Temperature fluctuations of a nanowire: what moves the barrier?

Model a wire as a Kipnis–Marchioro–Presutti (KMP) chain: L cells, each of heat capacity kB, with neighbours randomly redistributing their energy. Assume L = 10000, length ℓ = 200 nm and thermal diffusivity χ = 0.1 cm²/s. Both contacts are at T = 300 K.

Question

The wire's mean temperature fluctuates upward by δT = 15 K with probability P ~ exp(−B). How does the barrier B respond to length, diffusivity, contact temperature, the sign of δT and a thermal bias?

Action and equations

Measure position x in units of ℓ, time t in ℓ²/χ and local temperature q in T. Subscripts denote derivatives; σ′ = dσ/dq. For large L and local equilibrium, macroscopic fluctuation theory weights a history with heat current j, obeying q_t + j_x = 0, by exp(−LS), where

S = ∫∫ (j + Dq_x)²/(2σ) dx dt.

The KMP chain has D = 1 and noise strength σ = 2q². Enforce energy conservation with a multiplier p that vanishes at the contacts, where q is fixed. Minimising over j gives j = −Dq_x + σp_x and

S = ∫ (∫ p q_t dx − H) dt, H = ∫ (σp_x²/2 − Dq_x p_x) dx.

Varying p and q yields Hamilton's equations:

q_t = (Dq_x)_x − (σp_x)_x,
p_t = −Dp_xx − σ′p_x²/2.

The quasi-potential V[q] is the least action needed to reach a profile from the steady state. H keeps its initial value, zero, which gives the Hamilton–Jacobi equation

∫ (σp_x²/2 − Dq_x p_x) dx = 0, p = δV/δq.

For equal contacts, p = 1 − 1/q solves it, because then σp_x = 2Dq_x. Hence

V = ∫ (q − 1 − ln q) dx,

and LV is the excess free energy divided by kBT. The first Hamilton equation becomes q_t = −q_xx: fluctuations grow by time-reversed relaxation, the slowest mode with time constant τ = ℓ²/(π²χ).

By convexity, the cheapest profile of given mean is uniform outside arbitrarily thin contact layers, so

B = L[ε − ln(1 + ε)], ε = δT/T.

Here B = 12.1 and τ = 0.405 ns.

Responses

1. Double the length at fixed cell size. Twice as many cells must warm up, so B should double. Calculation gives B = 24.2, while τ quadruples to 1.62 ns.

2. Double the diffusivity by doubling the exchange rate. Damping and noise increase together, so B should not move. Indeed χ enters through the time unit alone: B stays at 12.1, and τ halves to 0.203 ns.

3. Warm both contacts to 400 K at fixed δT. Stronger noise should lower B, at leading order as 1/T². With ε = 0.0375, B = 6.86.

4. Reverse δT. Cooling weakens the noise along the path, so a cold excursion should cost more. With ε = −0.0500, B = 12.9, a rise of 6.9%.

5. Bias the contacts to 200 K and 400 K. Since σ is convex, the hot half gains more noise than the cold half loses, so B should fall.

To calculate this to order ε², evaluate σ on the steady profile r = 1 + Δ(x − 1/2), with Δ the contact difference divided by T, and use p_t = −p_xx. Constraining just the mean at t = 0 makes p a constant λ there. For t < 0, p = λu with

u = Σ (4/(nπ)) sin(nπx) exp(n²π²t), n odd and positive.

Then S = λ²v/2, where v = ∫∫ 2r²u_x² dx dt. Insert 2u_x² = (u²)_t + (u²)_xx, integrate by parts and use ∫∫ u² dx dt = 1/24:

v = ∫ r² dx + 2Δ²/24 = 1 + Δ²/6.

Since dS/dε = λ, we have ε = λv and

B = Lε²/[2(1 + Δ²/6)].

At this order the bias lowers B from 12.5 to 11.6, by 6.9%.

The excursion δT is varied in the figure, which shows the barrier at fixed L = 10000. With both contacts at 300 K, B lies above the parabola Lε²/2 for cold excursions and below it for warm ones, and warming both contacts to 400 K lowers it for either sign. The curve for contacts at 200 K and 400 K holds only to order ε² and should be compared with the parabola, which it undercuts by the constant factor 1/(1 + Δ²/6).

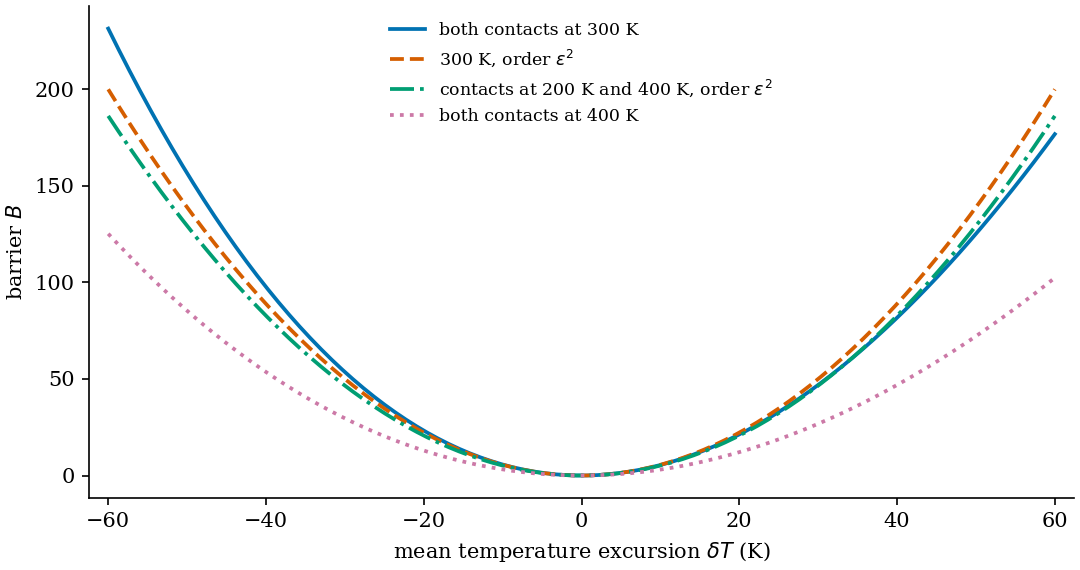

